# Appendix: Exciton Mott density and the highest Rydberg level in a dilute plasma

## Premises and notation

A neutral plasma contains electrons and holes, each with density $n_p$ and at the common temperature $T$. Both species obey classical statistics, and their static, linear response screens the Coulomb attraction inside an exciton. The bands are isotropic and parabolic, with reduced mass $\mu$. With $e>0$ and background dielectric constant $\varepsilon$, the exciton Bohr radius and Rydberg energy are

$$a_0=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{\mu e^2},\qquad E_0=\frac{e^2}{8\pi\varepsilon\varepsilon_0a_0}=\frac{\hbar^2}{2\mu a_0^2}.$$

Level energies are counted from the continuum edge in the presence of the plasma. The letter $n$ denotes the principal quantum number.

## Bound states for a given screening wave number

**Yukawa threshold.** The screened attraction is $V=-2E_0a_0e^{-\kappa r}/r$. At zero energy, with $y=\kappa r$, the radial function $u=r\psi$ of an s state obeys

$$-u''=\Lambda\,\frac{e^{-y}}{y}\,u,\qquad \Lambda=\frac{2}{\kappa a_0},\qquad u(0)=0,\quad u'(\infty)=0.$$

The smallest $\Lambda$ minimises $\int u'^2dy\,/\int (e^{-y}/y)\,u^2dy$. With the trial functions $1-e^{-iy}$, $i=1,\dots,5$, the matrices of numerator and denominator are

$$A_{ij}=\frac{ij}{i+j},\qquad B_{ij}=\ln\frac{(1+i)(1+j)}{1+i+j}.$$

The lowest root of $\det(A-\Lambda B)=0$ gives the 1s threshold $\kappa_ca_0=2/\Lambda=$ 1.19.

**Hulthén model.** The Yukawa potential is replaced by

$$V_H=-\frac{2E_0a_0\lambda}{e^{\lambda r}-1}.$$

Equating $\int_0^\infty rV\,dr$ for the two potentials gives $1/\kappa=\pi^2/(6\lambda)$, so $\lambda=\pi^2\kappa/6$. Define

$$g=\frac{2}{\lambda a_0}=\frac{12}{\pi^2a_0\kappa}.$$

For an s level of energy $E=-E_0k^2$ with $k>0$, set $z=e^{-\lambda r}$, $q=k/(\lambda a_0)$ and $u=z^qF(z)$. The solution that decays at large $r$ is the hypergeometric series $F={}_2F_1(a,b;1+2q;z)$ with $a+b=2q$ and $ab=-g$. Gauss's theorem gives

$$F(1)=\frac{\Gamma(1+2q)}{\Gamma(1+a)\,\Gamma(1+b)}.$$

The condition $u=0$ at $r=0$ requires $F(1)=0$, hence $a=-n$ with $n=1,2,\dots$ (or the same with $a$ and $b$ exchanged). Then $b=g/n$ and $2q=g/n-n$, so

$$E_n=-E_0\left(\frac1n-\frac ng\right)^2,\qquad n^2<g.$$

For $n=1$, $u\propto e^{-(1-1/g)r/a_0}(1-e^{-2r/(ga_0)})$. Normalisation yields

$$|\psi_1(0)|^2=\frac{1}{\pi a_0^3}\left(1-\frac1{g^2}\right).$$

Where the interband dipole matrix element is independent of wave vector, the oscillator strength is proportional to $|\psi(0)|^2$, and the 1s strength is reduced by the factor $1-1/g^2$.

## An attempt that is wrong

**The derivation in this section contains an error, and its results are wrong.**

In a potential $\phi$ the electron density changes by $\delta n_e=n_pe\phi/k_BT$. The induced charge density is taken as

$$\rho_{\rm ind}=-e\,\delta n_e=-\frac{n_pe^2}{k_BT}\,\phi .\qquad\text{(W)}$$

Poisson's equation then gives

$$\kappa_w^2=\frac{n_pe^2}{\varepsilon\varepsilon_0k_BT}=\frac{8\pi n_pE_0a_0}{k_BT}.$$

Setting $\kappa_wa_0=\kappa_ca_0$ leads to a 1s Mott density of 0.0564 $k_BT/(E_0a_0^3)$. For the Cu₂O model specified below, the condition $n^2<g$ with $\kappa_w$ gives a highest s level of $n=$ 30. Both answers are wrong.

## The symptom

Place a test charge $Q$ at the origin. The attempt assigns it the potential

$$\phi=\frac{Q\,e^{-\kappa_wr}}{4\pi\varepsilon\varepsilon_0r},\qquad \int\phi\,d^3r=\frac{Q}{\varepsilon\varepsilon_0\kappa_w^2}.$$

Electrons and holes both respond to this potential, each contributing $-(n_pe^2/k_BT)\phi$ to the charge density. The total induced charge is therefore

$$-\frac{2n_pe^2}{k_BT}\,\frac{Q}{\varepsilon\varepsilon_0\kappa_w^2}=-2Q .$$

The test charge and its cloud add up to $-Q$. Yet the flux of the field of $\phi$ through a distant sphere tends to zero, so Gauss's law demands a total of zero. The potential contradicts the response of the plasma that is supposed to produce it.

## The faulty line

The fault is line (W). It counts the electrons and omits the holes, although the premises make both species mobile. A positive potential attracts electrons and repels holes, and both changes make the charge density more negative.

## The mended derivation

The linear changes of the two densities are

$$\delta n_e=+\frac{n_pe\phi}{k_BT},\qquad \delta n_h=-\frac{n_pe\phi}{k_BT}.$$

The induced charge density is $\rho_{\rm ind}=e(\delta n_h-\delta n_e)=-2n_pe^2\phi/k_BT$. Outside the test charge, Poisson's equation becomes $\nabla^2\phi=\kappa^2\phi$ with

$$\kappa^2=\frac{2n_pe^2}{\varepsilon\varepsilon_0k_BT}=\frac{16\pi n_pE_0a_0}{k_BT}.$$

The total induced charge is now $-Q$, as Gauss's law requires. The Yukawa threshold gives the pair density at which the 1s state unbinds:

$$n_M=\frac{(\kappa_ca_0)^2}{16\pi}\,\frac{k_BT}{E_0a_0^3},$$

with the numerical prefactor 0.0282. In the Hulthén model, level $n$ unbinds at $g=n^2$, that is, at the pair density

$$n_p^{(n)}=\frac{1}{16\pi}\left(\frac{12}{\pi^2}\right)^2\frac{k_BT}{E_0a_0^3\,n^4}.$$

## Size of the error for Cu₂O Rydberg excitons

The static dielectric constant of Cu₂O is 7.5 (compiled value, Kavoulakis 1997, temperature not stated). The reduced mass is assumed to be 0.4 free-electron masses. These inputs give a model exciton with $E_0=$ 96.8 meV and $a_0=$ 0.992 nm. The plasma has $T=$ 50 K and $n_p=$ 3 × 10¹² cm⁻³.

| Quantity | Electrons only (wrong) | Both species |
|---|---:|---:|
| Debye length $1/\kappa$ (nm) | 772 | 546 |
| Hulthén parameter $g$ | 945 | 669 |
| Highest bound s level $n$ | 30 | 25 |
| Binding energy at $n=20$ (meV) | 0.0805 | 0.0390 |

The highest surviving s level of the model is thus $n=$ 25, not 30. The level $n=$ 30 already unbinds at 1.66 × 10¹² cm⁻³, below the density of the plasma. At fixed $n_p$, the error raises $\sqrt g$ by the factor $2^{1/4}=$ 1.19. At fixed $n$, it doubles the density needed to unbind the level. The fractional reduction of the 1s contact density $|\psi_1(0)|^2$ is $1/g^2=$ 2.24 × 10⁻⁶.

Both staircases descend as the pair density rises, and the one for both species lies below the erroneous electrons-only one throughout. They give the highest bound s level of the Hulthén model against $n_p$, with $T=$ 50 K, $\varepsilon=$ 7.5 and $\mu=$ 0.4 free-electron masses held fixed. At the marked density of 3 × 10¹² cm⁻³ they stand at $n=$ 25 and $n=$ 30.

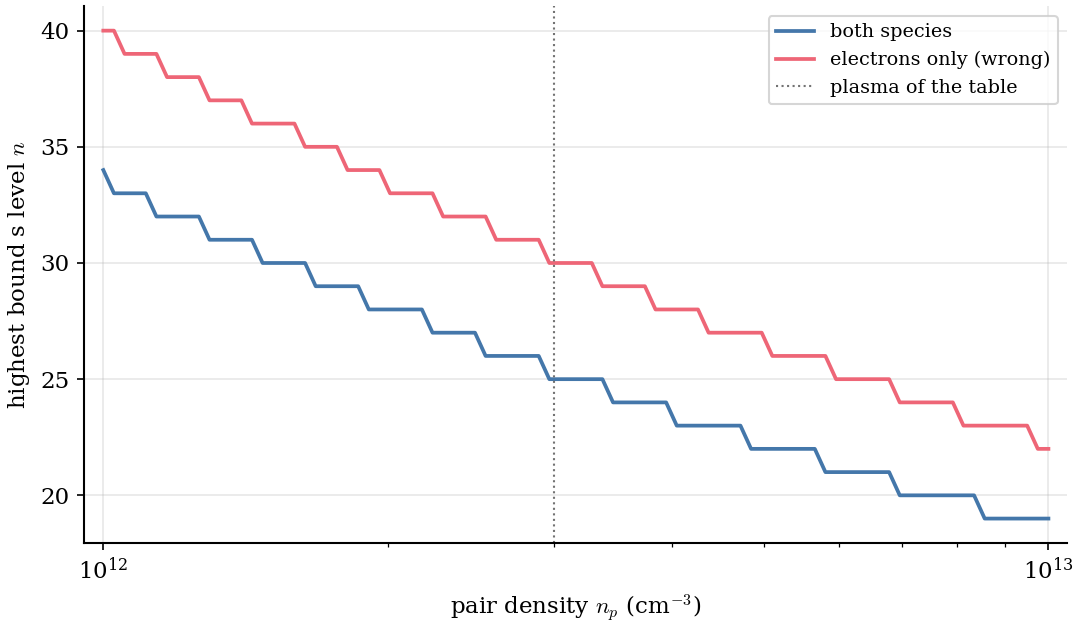

Two premises can be checked for this plasma. Linear screening requires the Coulomb energy at one Debye length to be small compared with $k_BT$:

$$\frac{e^2\kappa}{4\pi\varepsilon\varepsilon_0k_BT}=\frac{2E_0\,\kappa a_0}{k_BT}\ll1 .$$

The ratio is 0.0817. Classical statistics requires $n_p\lambda_T^3\ll1$ for each species, where $\lambda_T$ is its thermal wavelength. Each carrier mass exceeds $\mu$, so $n_p\lambda_T^3$ lies below its value for mass $\mu$, which is 1.39 × 10⁻⁵.

At the 1s threshold the first ratio becomes $2\kappa_ca_0E_0/k_BT$, which equals 53.5 at the same temperature. The premise of linear screening then fails, so the formula for $n_M$ does not apply to this model at 50 K. At the Hulthén threshold of level $n$ the ratio is $24E_0/(\pi^2n^2k_BT)$, and its decrease as $1/n^2$ brings the high Rydberg levels within the premise.